The current at which metal hydroxide becomes stable at a plating cathode depends on several quantities of very unequal weight. To rank them, we calculated steady diffusion through a stagnant layer 100 µm thick, with acid-base equilibrium throughout. The model bath has pH 4 and contains 0.5 mol/L of a divalent metal ion M²⁺ and 50 mmol/L of a buffer, counted as acid HB plus base B⁻. One tenth of the total current density $i$ evolves hydrogen, so $i_H=0.10\,i$; the rest deposits metal. The inputs are round, typical values, not fitted to a particular bath.

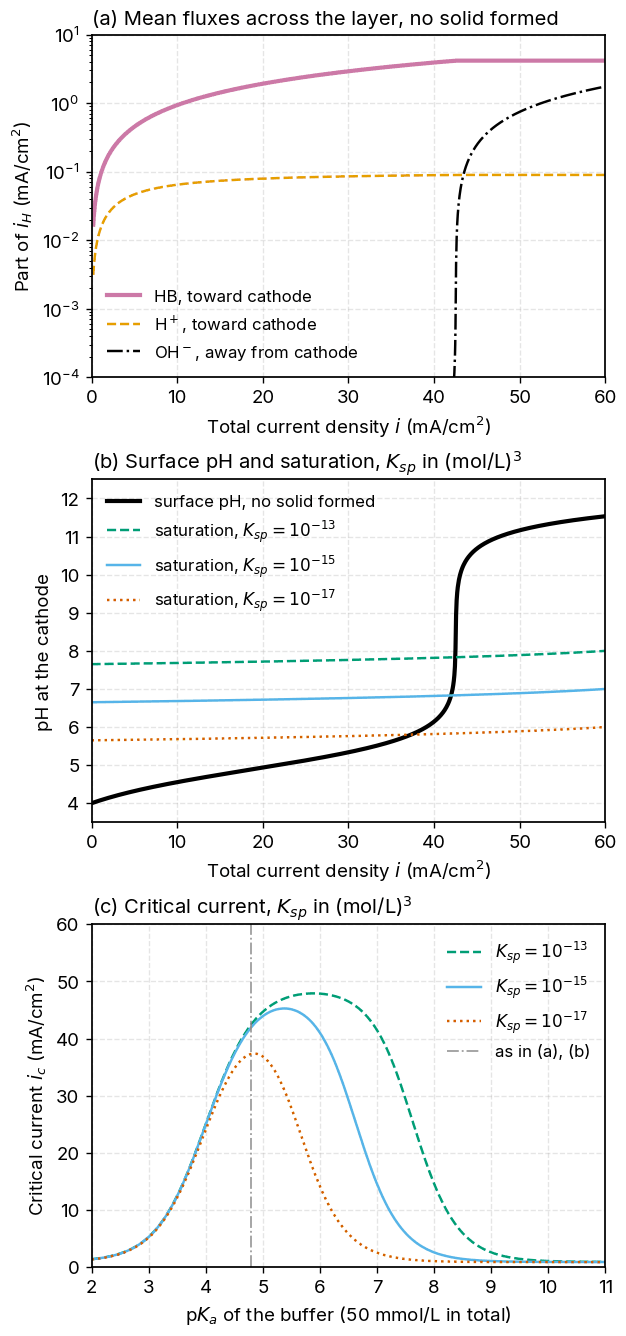

**Figure 1. Proton supply and the onset of hydroxide saturation at a plating cathode.** (a) Contributions of HB, H⁺ and OH⁻ to the hydrogen current density $i_H$, on a logarithmic scale. Each is an average over the layer, because reactions pass protons from one carrier to another on the way. (b) Surface pH calculated without precipitation (black), and the pH at which M(OH)₂ saturates for three solubility products $K_{sp}$ (thin curves). Beyond a crossing, the black curve is hypothetical, since solid would consume hydroxide. (c) Critical current density $i_c$, at which the surface just saturates, against the buffer's p$K_a$ at fixed total concentration. The grey vertical line marks p$K_a$ = 4.8, used in (a) and (b). Migration, metal-buffer binding and bisulfate are omitted.

The buffer acid dominates the proton supply. Free H⁺ carries about a sixth of $i_H$ at the left edge of Fig. 1a, but only about 2% once both acid curves have levelled off. It diffuses 9.3 times faster than HB, yet HB is some 430 times more concentrated in the bulk; the ratio, $430/9.3\approx46$, is the vertical gap between the two plateaus. Adding the plateau values and dividing by 0.10 gives the total current density at which the acid supply is exhausted, and at that position the black curve in Fig. 1b turns almost upright. Hydroxide transport is negligible before this point. It overtakes free H⁺ within about 1 mA/cm² beyond it, and at the right edge, in the absence of precipitation, it carries just under 30% of $i_H$. The steep rise also sets the weight of the solubility product. Each hundredfold change in $K_{sp}$ shifts the saturation curve by one pH unit, but the resulting shift in current depends on where the black curve is met: the upper two crossings are only 0.5 mA/cm² apart, whereas the lowest lies almost ten times that distance further left, on the bend. Metal depletion matters less still for the saturation pH. Each thin curve climbs by about 0.35 units across the panel. Because the saturating hydroxide concentration varies as the inverse square root of the metal concentration, this climb corresponds to a depletion factor of $10^{2\times0.35}\approx5$. Even a fivefold loss of metal at the surface thus moves the threshold pH by much less than a hundredfold change in $K_{sp}$.

The influence of $K_{sp}$ is weak where the buffer is nearly spent at saturation and again where it has released almost nothing; between these limits it is strong (Fig. 1c). At the grey line, a change in $K_{sp}$ by a factor of $10^4$ alters $i_c$ by about 14%; at p$K_a$ = 7, the same change takes it from about 2.5 to just over 40 mA/cm²; at p$K_a$ = 11, it alters $i_c$ by only about 4%. The two flanks have different origins. On the left, much of the buffer has already lost its protons in the bulk, and nearly all the remaining HB is consumed before any of the three hydroxides saturates, so the curves merge. On the right flank, HB is plentiful but gives up only part of its protons by the saturation pH, so the position of that pH decides how much is released. At the far right, almost none is released for any of the three hydroxides, and the curves merge again. The maxima balance the losses on the two flanks and lie close to midway between the bulk and saturation pH: doubling the p$K_a$ at a maximum and subtracting 4 recovers the level of the matching thin curve in Fig. 1b to about 0.1 unit. For $K_{sp}=10^{-15}$ (mol/L)³, moving from the grey line to the maximum raises $i_c$ by only 8%, whereas moving to the far right removes almost the entire benefit of the buffer. The floor reached there is the free-H⁺ plateau of Fig. 1a divided by 0.10. This floor is the result most exposed to the omission of bisulfate: with 0.5 mol/L of free sulfate, it would rise to roughly 2–7 mA/cm², while $i_c$ at the grey line would reach only 43–48 mA/cm². Among the other omissions, migration in 1 mol/L of inert salt changes $i_c$ at the grey line by about 0.1 mA/cm², but metal-buffer binding with a constant of 5 L/mol lowers it by 24%. For a buffer of p$K_a$ 4.8, the amount of free HB therefore deserves more care than the exact solubility product; for one near p$K_a$ 7, the solubility product becomes a controlling input.